# Short-range correlation at large $\mu$ and the on-top pair density

## Conventions and premises

I use Hartree atomic units and consider $N$ electrons with ground-state density $n$ in an external potential $v$. A range parameter $\mu$ splits the repulsion of two electrons at distance $u$:

$$\frac1u=w^\mu(u)+\frac{\operatorname{erfc}(\mu u)}{u},\qquad w^\mu(u)=\frac{\operatorname{erf}(\mu u)}{u}. \tag{1}$$

I write $\hat T$ for the kinetic energy, $\hat W$ for the Coulomb repulsion and $\hat W^\mu$ for the sum of $w^\mu$ over all pairs. The constrained search over antisymmetric wave functions of density $n$ defines

$$F^\mu=\min_{\Psi'\to n}\langle\Psi'|\hat T+\hat W^\mu|\Psi'\rangle , \tag{2}$$

with minimiser $\Psi^\mu$. At $\mu=\infty$ the minimum is $F$ and the minimiser is the Coulomb ground state $\Psi$. At $\mu=0$ the minimiser is the Kohn–Sham determinant $\Phi$. The complementary short-range correlation energy is

$$\bar E_c^{\rm sr}(\mu)=F-F^\mu-E_{Hx}^{\rm sr}(\mu),\qquad E_{Hx}^{\rm sr}(\mu)=\langle\Phi|\hat W-\hat W^\mu|\Phi\rangle . \tag{3}$$

My aim is its expansion for $\mu\to\infty$ at fixed $n$.

I normalise pair densities to $N(N-1)$:

$$n_2(\mathbf r_1,\mathbf r_2)=N(N-1)\sum_{\rm spins}\int|\Psi|^2\,d^3r_3\cdots d^3r_N .$$

The same formula gives $n_2^\mu$ from $\Psi^\mu$ and $n_{2,s}$ from $\Phi$, and the correlation part is $n_{2,c}=n_2-n_{2,s}$. With $\mathbf u=\mathbf r_1-\mathbf r_2$ and $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, I average over the direction of $\mathbf u$ and integrate over $\mathbf R$:

$$f(u)=\int d^3R\int\frac{d\Omega_{\mathbf u}}{4\pi}\,n_2\!\left(\mathbf R+\tfrac{\mathbf u}{2},\mathbf R-\tfrac{\mathbf u}{2}\right). \tag{4}$$

A pair interaction $w(u)$ then has the expectation value $2\pi\int_0^\infty u^2w(u)f(u)\,du$, which includes the factor $1/2$ against double counting. The integrated on-top pair density is

$$P=f(0)=\int n_2(\mathbf r,\mathbf r)\,d^3r .$$

I define $f^\mu$, $P^\mu$, $f_s$ and $P_s$ in the same way, and I set $P_c=P-P_s$.

The derivation rests on four premises.

1. The potential $v$ is smooth. For all large $\mu$, including $\mu=\infty$, $\Psi^\mu$ is the nondegenerate ground state of $\hat H^\mu=\hat T+\hat W^\mu+\sum_i v^\mu(\mathbf r_i)$, with energy $E^\mu$ and a finite gap. It is real, differentiable in $\mu$, bounded uniformly in $\mu$, and tends to $\Psi$. Symbols without the superscript refer to $\mu=\infty$.
2. The potential change $\delta v=v^\mu-v$ that keeps the density fixed is smooth and of order $\mu^{-2}$, and it can be treated by perturbation theory.
3. The Kohn–Sham state $\Phi$ is a single determinant of smooth orbitals.
4. Where two electrons meet, $\Psi^\mu$ has an inner asymptotic expansion at fixed $\mu u$ and an outer one at fixed $u$, and the two agree for $1/\mu\ll u\ll1$. The remainders of the inner expansion grow no faster than a power of $\mu u$ and can be integrated over the remaining coordinates.

## Step 1. The derivative with respect to $\mu$

By premise 1, $E^\mu=F^\mu+\int v^\mu n\,d^3r$. The Hellmann–Feynman theorem gives

$$\frac{dE^\mu}{d\mu}=\langle\Psi^\mu|\partial_\mu\hat W^\mu|\Psi^\mu\rangle+\int n\,\partial_\mu v^\mu\,d^3r .$$

Since $n$ does not depend on $\mu$, the potential term cancels between these two relations, and $dF^\mu/d\mu=\langle\Psi^\mu|\partial_\mu\hat W^\mu|\Psi^\mu\rangle$. In (3), neither $F$ nor $\Phi$ depends on $\mu$. Therefore

$$\frac{d\bar E_c^{\rm sr}}{d\mu}=-\langle\Psi^\mu|\partial_\mu\hat W^\mu|\Psi^\mu\rangle+\langle\Phi|\partial_\mu\hat W^\mu|\Phi\rangle .$$

From (1), $\partial_\mu w^\mu=(2/\sqrt\pi)\,e^{-\mu^2u^2}$. I insert this in the expression for a pair expectation value and substitute $y=\mu u$:

$$\frac{d\bar E_c^{\rm sr}}{d\mu}=-\frac{4\sqrt\pi}{\mu^3}\int_0^\infty y^2e^{-y^2}\left[f^\mu(y/\mu)-f_s(y/\mu)\right]dy . \tag{5}$$

The Gaussian confines the integral to $y$ of order one. I therefore need $f^\mu$ at distances of order $1/\mu$, where $w^\mu$ differs from $1/u$ by an amount comparable with $1/u$ itself. Steps 2 and 3 construct the wave function there.

## Step 2. The wave function at fixed separation

The difference between the two Hamiltonians is

$$\Delta\hat H=\hat H^\mu-\hat H=\sum_i\delta v(\mathbf r_i)-\sum_{i<j}\frac{\operatorname{erfc}(\mu r_{ij})}{r_{ij}} .$$

Each pair term has a range of order $1/\mu$. One integration by parts gives its weight:

$$\int\frac{\operatorname{erfc}(\mu u)}{u}\,d^3u=\frac{4\pi}{\mu^2}\int_0^\infty y\operatorname{erfc}y\,dy=\frac{4\sqrt\pi}{\mu^2}\int_0^\infty y^2e^{-y^2}dy=\frac{\pi}{\mu^2}. \tag{6}$$

I write the Schrödinger equation as $(\hat H-E)\Psi^\mu=(E^\mu-E-\Delta\hat H)\Psi^\mu$ and project it on $\Psi$. Because the wave functions are bounded, (6) and premise 2 give

$$E^\mu-E=\frac{\langle\Psi|\Delta\hat H|\Psi^\mu\rangle}{\langle\Psi|\Psi^\mu\rangle}=O(\mu^{-2}). \tag{7}$$

Let $\hat G$ be the inverse of $\hat H-E$ on the space orthogonal to $\Psi$, and zero on $\Psi$. It exists because of the gap. The rest of the Schrödinger equation reads

$$\Psi^\mu=\langle\Psi|\Psi^\mu\rangle\,\Psi+\hat G\,(E^\mu-E-\Delta\hat H)\Psi^\mu . \tag{8}$$

Seen from a configuration in which all pair distances are held fixed, each short-range term in (8) shrinks to a contact source of weight $\pi/\mu^2$. The other sources, $\delta v$ and $E^\mu-E$, are also of order $\mu^{-2}$. The second term of (8) is thus of order $\mu^{-2}$ at such a configuration.

Close to a contact source the response varies as $1/(4\pi u)$, the Green function of $-\nabla_u^2$, and this is square integrable in three dimensions. Hence the norm of the second term is also of order $\mu^{-2}$. The two terms of (8) are orthogonal, so normalisation gives $\langle\Psi|\Psi^\mu\rangle=1+O(\mu^{-4})$. I conclude that

$$\Psi^\mu=\Psi+O(\mu^{-2})\qquad\text{at fixed }u>0. \tag{9}$$

The outer expansion has no term of order $1/\mu$, and this fact will fix an integration constant in Step 3.

The same estimates supply the boundary condition for (5). By (7) and premise 2, $F-F^\mu=E-E^\mu+\int\delta v\,n\,d^3r$ is of order $\mu^{-2}$. By (6), so is $E_{Hx}^{\rm sr}$. Consequently $\bar E_c^{\rm sr}(\infty)=0$.

## Step 3. The wave function at separations of order $1/\mu$

Let $X$ collect $\mathbf R$, the positions of the other electrons and all spins. Kato's cusp condition gives the Coulomb wave function near $\mathbf u=0$, with no third electron at the same point, as

$$\Psi=A(X)\left(1+\frac u2\right)+\mathbf b(X)\cdot\mathbf u+O(u^2), \tag{10}$$

where $A$ is its value at coalescence.

The kinetic energy of the pair is $-\nabla_u^2-\tfrac14\nabla_R^2$. I write $\hat H^\mu=-\nabla_u^2+w^\mu(u)+\hat H'$, where $\hat H'$ contains no derivative with respect to $\mathbf u$ and stays finite as $u\to0$. In the variable $\mathbf y=\mu\mathbf u$ the Schrödinger equation becomes

$$\left[-\mu^2\nabla_y^2+\mu\,\frac{\operatorname{erf}y}{y}+\hat H'-E^\mu\right]\Psi^\mu=0 . \tag{11}$$

I insert $\Psi^\mu=A_0+A_1/\mu+\cdots$ and collect powers of $\mu$.

At order $\mu^2$ I find $\nabla_y^2A_0=0$. A bounded harmonic function is constant by Liouville's theorem, and matching to (9) and (10) gives $A_0=A(X)$.

At order $\mu$ I find

$$\nabla_y^2A_1=A\,\frac{\operatorname{erf}y}{y}. \tag{12}$$

I look for a spherical particular solution $A\,g(y)$. Since $\nabla_y^2g=(yg)''/y$, the equation to solve is $(yg)''=\operatorname{erf}y$. Two integrations give

$$(yg)'=y\operatorname{erf}y+\frac{e^{-y^2}}{\sqrt\pi},\qquad yg=\left(\frac{y^2}{2}+\frac14\right)\operatorname{erf}y+\frac{y\,e^{-y^2}}{2\sqrt\pi}.$$

The second integration constant is zero because $g$ must be finite at the origin. The first would add a constant to $g$, and I carry it in the homogeneous solution below. Thus

$$g(y)=\left(\frac y2+\frac1{4y}\right)\operatorname{erf}y+\frac{e^{-y^2}}{2\sqrt\pi}. \tag{13}$$

At small $y$ I use $\operatorname{erf}y=2y/\sqrt\pi+O(y^3)$, and at large $y$ I drop terms with Gaussian decay:

$$g(0)=\frac1{2\sqrt\pi}+\frac1{2\sqrt\pi}=\frac1{\sqrt\pi},\qquad g(y)\simeq\frac y2+\frac1{4y}\quad(y\to\infty). \tag{14}$$

The general regular solution of (12) adds harmonic polynomials in $\mathbf y$. One of degree $\ell$ contributes a term of size $\mu^{\ell-1}u^\ell$ to $\Psi^\mu$, which for $\ell\ge2$ would diverge with $\mu$ at fixed $u$, against (9). What remains is

$$A_1=A\,g(y)+C(X)+\mathbf B(X)\cdot\mathbf y .$$

In the overlap region I use (14) and return to $u$:

$$A_0+\frac{A_1}{\mu}\simeq A\left(1+\frac u2\right)+\mathbf B\cdot\mathbf u+\frac C\mu+\frac{A}{4\mu^2u}. \tag{15}$$

I compare this with the outer expansion term by term. The first term reproduces the cusp in (10). The second requires $\mathbf B=\mathbf b$. The third has no counterpart in (9), so $C=0$. The last equals the source strength $\pi A/\mu^2$ from (6) times the Green function $1/(4\pi u)$, in agreement with (8).

To find the order of the remainder I go one step further in (11). The spherical part of the next equation has the source $A\,g(y)\operatorname{erf}(y)/y$, plus a term independent of $y$ that comes from $\hat H'-E$. By (14) this source has the tail $A/(4y^2)$. Because $\nabla_y^2\ln y=1/y^2$, the coefficient of $\mu^{-2}$ contains $\tfrac14A\ln y=\tfrac14A(\ln u+\ln\mu)$ at large $y$. Equation (9) admits no term $\mu^{-2}\ln\mu$, so the inner expansion must contain the constant $-A\ln\mu/(4\mu^2)$ that cancels it. At fixed $y$ I therefore have

$$\Psi^\mu=A\left[1+\frac{g(y)}{\mu}\right]+\frac{\mathbf b\cdot\mathbf y}{\mu}+O\!\left(\frac{\ln\mu}{\mu^2}\right). \tag{16}$$

## Step 4. The pair density near coalescence

I square (16), sum over spins and integrate over the other electrons, as premise 4 allows. At $y=0$ the term in $\mathbf b$ vanishes, and $A^2$ produces the Coulomb on-top pair density. With $g(0)=1/\sqrt\pi$,

$$\boxed{\,n_2^\mu(\mathbf r,\mathbf r)=n_2(\mathbf r,\mathbf r)\left(1+\frac{2}{\sqrt\pi\,\mu}\right)+O\!\left(\frac{\ln\mu}{\mu^2}\right)} \tag{17}$$

The relative correction of order $1/\mu$ does not depend on position, on $N$ or on $v$, since none of these enters $g$.

For $y>0$ the cross term $(2/\mu)\,A\,\mathbf b\cdot\mathbf y$ is odd in $\mathbf y$ and drops out of the angular average in (4). Hence

$$f^\mu(y/\mu)=P\left[1+\frac{2}{\mu}\,g(y)\right]+O\!\left(\frac{\ln\mu}{\mu^2}\right). \tag{18}$$

By premise 3 the Kohn–Sham pair density has a Taylor expansion in $\mathbf u$. Its linear term vanishes in the same average, so

$$f_s(y/\mu)=P_s+O(\mu^{-2}). \tag{19}$$

## Step 5. The energy

I insert (18) and (19) in (5) and use $\int_0^\infty y^2e^{-y^2}dy=\sqrt\pi/4$:

$$\frac{d\bar E_c^{\rm sr}}{d\mu}=-\frac{\pi P_c}{\mu^3}-\frac{8\sqrt\pi\,JP}{\mu^4}+O\!\left(\frac{\ln\mu}{\mu^5}\right),\qquad J=\int_0^\infty y^2e^{-y^2}g(y)\,dy . \tag{20}$$

The integral $J$ reduces to the two Gaussian integrals

$$\int_0^\infty e^{-2y^2}dy=\frac{\sqrt\pi}{2\sqrt2},\qquad\int_0^\infty y^2e^{-2y^2}dy=\frac{\sqrt\pi}{8\sqrt2}.$$

For the terms with the error function I integrate by parts. The antiderivatives of $ye^{-y^2}$ and $y^3e^{-y^2}$ are $-\tfrac12e^{-y^2}$ and $-\tfrac12(1+y^2)e^{-y^2}$, and the boundary terms vanish:

$$\int_0^\infty ye^{-y^2}\operatorname{erf}y\,dy=\frac1{\sqrt\pi}\int_0^\infty e^{-2y^2}dy=\frac1{2\sqrt2},$$

$$\int_0^\infty y^3e^{-y^2}\operatorname{erf}y\,dy=\frac1{\sqrt\pi}\int_0^\infty(1+y^2)e^{-2y^2}dy=\frac5{8\sqrt2}.$$

With the weights taken from (13),

$$J=\frac12\cdot\frac5{8\sqrt2}+\frac14\cdot\frac1{2\sqrt2}+\frac1{2\sqrt\pi}\cdot\frac{\sqrt\pi}{8\sqrt2}=\frac{5+2+1}{16\sqrt2}=\frac{\sqrt2}{4}. \tag{21}$$

The second term of (20) is therefore $-2\sqrt{2\pi}\,P/\mu^4$. I integrate from $\mu$ to infinity and use $\bar E_c^{\rm sr}(\infty)=0$ from Step 2. Under premises 1 to 4 the result is

$$\boxed{\,\bar E_c^{\rm sr}(\mu)=\frac{\pi}{2\mu^2}\int n_{2,c}(\mathbf r,\mathbf r)\,d^3r+\frac{2\sqrt{2\pi}}{3\mu^3}\int n_2(\mathbf r,\mathbf r)\,d^3r+O\!\left(\frac{\ln\mu}{\mu^4}\right)} \tag{22}$$

I abbreviate the coefficients as $c_2=\pi P_c/2$ and $c_3=2\sqrt{2\pi}\,P/3$. The first involves the correlation part of the on-top pair density, because (19) is subtracted from (18). The second involves the whole on-top pair density, because (19) has no term of order $1/\mu$ to subtract, and so $c_3\ge0$.

The rounding of the cusp enters $c_3$ directly. If I replaced $\Psi^\mu$ by $\Psi$ in (5), $g$ would become $y/2$ and $J$ would become $1/4$, so that $c_3$ would be too small by a factor $\sqrt2$.

## Step 6. On-top extrapolation

Solving (17) for the Coulomb quantity gives an estimate built from the long-range wave function:

$$n_2(\mathbf r,\mathbf r)=\frac{n_2^\mu(\mathbf r,\mathbf r)}{1+2/(\sqrt\pi\,\mu)}+O\!\left(\frac{\ln\mu}{\mu^2}\right). \tag{23}$$

The division lowers the error from order $1/\mu$ to order $\mu^{-2}\ln\mu$. The same relation holds between $P$ and $P^\mu$.

I can now express the energy through $P^\mu$. Substituting $P=P^\mu[1-2/(\sqrt\pi\,\mu)+\cdots]$ in the first term of (22) produces an extra $-\sqrt\pi\,P^\mu/\mu^3$, so

$$\bar E_c^{\rm sr}(\mu)=\frac{\pi\,(P^\mu-P_s)}{2\mu^2}-\frac{\sqrt\pi\,(3-2\sqrt2)}{3\mu^3}\,P^\mu+O\!\left(\frac{\ln\mu}{\mu^4}\right). \tag{24}$$

The explicit third-order coefficient thus changes in both size and sign when $P^\mu$ takes the place of $P$.

## Numerical illustration: Hooke's atom with $k=1/4$

### The coefficients

I take two electrons in the potential $v=\tfrac12kr^2$ with $k=1/4$, and I adopt premises 1 to 4 for this model. The Hamiltonian separates:

$$\hat H=\left(-\tfrac14\nabla_R^2+\tfrac14R^2\right)+\left(-\nabla_u^2+\frac{u^2}{16}+\frac1u\right).$$

The centre-of-mass ground state is proportional to $e^{-R^2/2}$ and has energy $3/4$. Substitution shows that

$$\psi(u)=\frac{(1+u/2)\,e^{-u^2/8}}{\sqrt{4\pi D}},\qquad D=\int_0^\infty u^2\left(1+\frac u2\right)^2e^{-u^2/4}du=8+5\sqrt\pi ,$$

solves the relative problem with eigenvalue $5/4$. It has no node, so it is the ground state, and the spin state is the singlet. From (4), $f(u)=2\psi(u)^2$, and therefore $P=1/(2\pi D)$.

The Kohn–Sham determinant has one doubly occupied orbital, so $n_{2,s}=\tfrac12n(\mathbf r_1)n(\mathbf r_2)$. To integrate it I use the Fourier transform of the density. Since $\mathbf r_1=\mathbf R+\mathbf u/2$, the transform factorises as $\hat n(q)=2\langle e^{i\mathbf q\cdot\mathbf R}\rangle\langle e^{i\mathbf q\cdot\mathbf u/2}\rangle$, and the first average is $e^{-q^2/4}$. For the second, termwise integration of the sine series gives

$$\int_0^\infty u^me^{-u^2/4}\,\frac{\sin(qu/2)}{qu/2}\,du=2^m\,\Gamma\!\left(\tfrac{m+1}{2}\right){}_1F_1\!\left(\tfrac{m+1}{2};\tfrac32;-\tfrac{q^2}{4}\right),$$

where ${}_1F_1$ is the confluent hypergeometric function. Adding the cases $m=2,3,4$ with weights $1,1,\tfrac14$, I obtain

$$\hat n(q)=\frac2D\,e^{-q^2/4}\left[\sqrt\pi\left(5-\frac{q^2}{2}\right)e^{-q^2/4}+8\,{}_1F_1\!\left(2;\tfrac32;-\tfrac{q^2}{4}\right)\right].$$

The transform of $\operatorname{erfc}(\mu u)/u$ is $4\pi(1-e^{-q^2/4\mu^2})/q^2$, so Parseval's theorem yields

$$P_s=\frac1{4\pi^2}\int_0^\infty q^2\hat n^2\,dq,\qquad E_{Hx}^{\rm sr}=\frac1{2\pi}\int_0^\infty\hat n^2\left(1-e^{-q^2/4\mu^2}\right)dq . \tag{25}$$

In atomic units I find $P$ = 0.009439, $P_s$ = 0.03367 and $P_c$ = −0.02423. The coefficients of (22) are $c_2$ = −0.03806 and $c_3$ = 0.01577.

### An independent comparison

For comparison I solve the problem with interaction $w^\mu$ in the unchanged potential $v$, which keeps it separable, and I mark its quantities with a tilde. The variational principle with trial function $\Psi^\mu$ gives $\tilde E^\mu\le F^\mu+\int vn\,d^3r$. The right side equals $E^\mu-\int\delta v\,n\,d^3r$, which is $\tilde E^\mu$ to first order in the perturbation $-\delta v$ of $\hat H^\mu$. The two sides thus differ at second order in $\delta v$, that is, by $O(\mu^{-4})$.

Let $\tilde\varepsilon^\mu$ be the lowest eigenvalue of $-\nabla_u^2+u^2/16+w^\mu(u)$. The centre-of-mass energy cancels in $E-\tilde E^\mu$, and (3) gives

$$\bar E_c^{\rm sr}(\mu)\le U(\mu)\equiv\frac54-\tilde\varepsilon^\mu-E_{Hx}^{\rm sr}(\mu),\qquad U-\bar E_c^{\rm sr}=O(\mu^{-4}). \tag{26}$$

So $U$ has the same coefficients $c_2$ and $c_3$ as $\bar E_c^{\rm sr}$. Steps 2 to 4 also hold with $\delta v=0$, so the on-top value $\tilde P^\mu=2\tilde\psi^\mu(0)^2$ obeys the integrated forms of (17) and (23).

I expand the relative wave function in 18 normalised Gaussians $(2a_i/\pi)^{3/4}e^{-a_iu^2}$, with $a_i=(7+2^i)/64$ and $i$ counted from zero. With $p=a_i+a_j$, the overlap and Hamiltonian matrices are

$$S_{ij}=\left(\frac{2\sqrt{a_ia_j}}{p}\right)^{3/2},\qquad H_{ij}=S_{ij}\left[\frac{6a_ia_j}{p}+\frac{3}{32p}+2\sqrt{\frac p\pi}\,\frac{\mu}{\sqrt{p+\mu^2}}\right].$$

At $\mu=\infty$ the lowest generalised eigenvalue differs from $5/4$ by 8.7 × 10⁻⁹ hartree. To obtain $\tilde\psi^\mu(0)^2$ I add a contact term $\lambda\,\delta(\mathbf u)$, whose matrix is $\lambda(4a_ia_j/\pi^2)^{3/4}$. By the Hellmann–Feynman theorem, $\tilde\psi^\mu(0)^2$ is the derivative of the eigenvalue at $\lambda=0$, which I evaluate as a central difference with step 0.0002.

In the table, $\mu$ is in inverse bohr and energies are in millihartree. The last column is the extrapolation (23) divided by the Coulomb value $P$.

| $\mu$ | $c_2/\mu^2$ | $c_2/\mu^2+c_3/\mu^3$ | $U(\mu)$ | $\tilde P^\mu/P$ | extrapolated ratio |
|---|---|---|---|---|---|
| 1 | −38.06 | −22.29 | −18.69 | 2.320 | 1.090 |
| 2 | −9.516 | −7.545 | −7.195 | 1.591 | 1.017 |
| 4 | −2.379 | −2.133 | −2.110 | 1.278 | 0.997 |
| 8 | −0.5948 | −0.5640 | −0.5628 | 1.137 | 0.996 |
| 16 | −0.1487 | −0.1448 | −0.1448 | 1.068 | 0.998 |

In every row the two-term expansion lies closer to $U$ than the leading term does, and the extrapolated ratio lies closer to one than $\tilde P^\mu/P$ does.

From the last row I read off the two coefficients that come from $g$. The quantity $\mu(\tilde P^\mu/P-1)$ is 1.10, against the limit $2/\sqrt\pi$ = 1.13 from (17). The quantity $\mu^3(U-c_2/\mu^2)$ is 0.0159, against the limit $c_3$ = 0.0158 from (22). At $\mu$ = 16 inverse bohr, both lie within 5 percent of their limits.

The plot below shows $\mu^2U$ against $1/\mu$ for the five rows of the table, that is, for Hooke's atom with $k=1/4$. In these variables the leading term of (22) is the constant $c_2$, and the two-term expansion is a straight line with intercept $c_2$ and slope $c_3$. The points lie above this line at small $\mu$ and approach it as $\mu$ grows, much faster than they approach the constant.

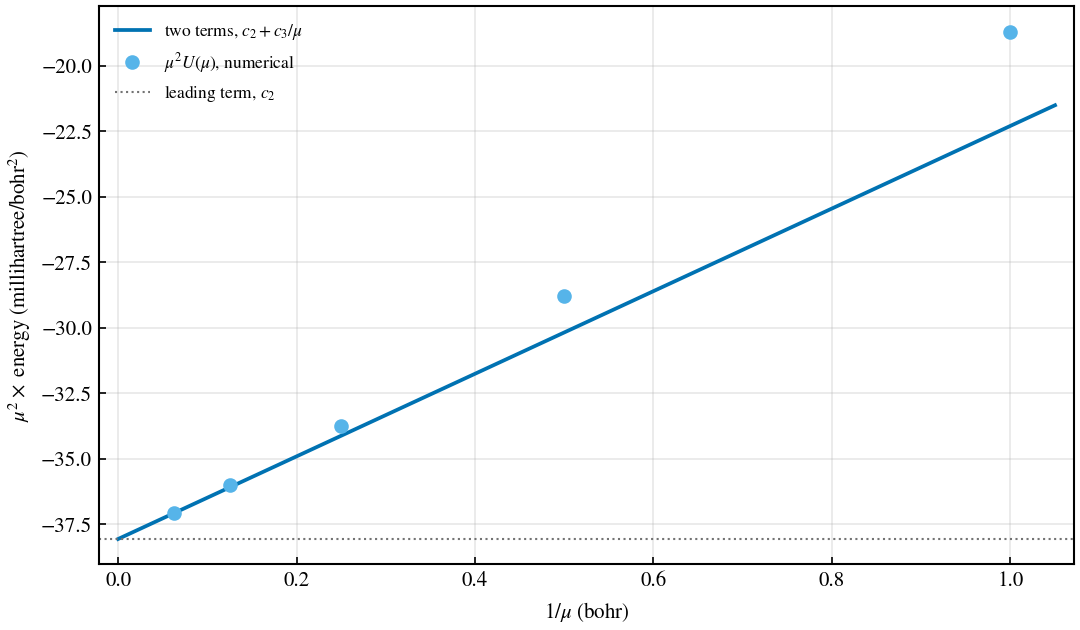

